A chlorine atom bonded to silicon has a stiffness, found by displacing it alone and recording the restoring force. It also has a vibrational spectrum. In a harmonic model the two are tied together: release the displaced chlorine with every silicon at rest, and its initial acceleration fixes the average squared frequency of all modes, weighted by chlorine's share in each. In the figure, the mode blocks must therefore fill the same total area as the dashed box. That gives access to the modes left undrawn on the right, where chlorine sits on a model cubic slab with a rough bond spring.

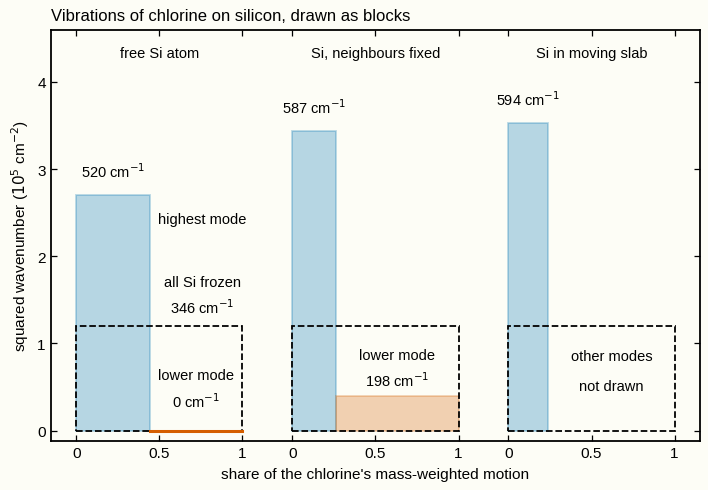

In the right panel, read the width of the blue block and multiply it by the height, about 3.5. The area is 0.84, in units of $10^5$ cm$^{-2}$. The dashed box holds 1.20, so 0.36 remains for all the other modes. Spread over the rest of the width, this gives a mean height of 0.47, and

$$\tilde\nu_{\rm rms}\approx\sqrt{0.47\times10^5}\ \text{cm}^{-1}\approx 217\ \text{cm}^{-1}.$$

Reading errors of 0.01 in the width, 0.05 in the blue height and 0.02 in the dashed height make this uncertain by about 12 cm$^{-1}$. One stiffness and one spectral line, with its share, thus locate the rest of chlorine's motion in this model, though not how widely it is spread.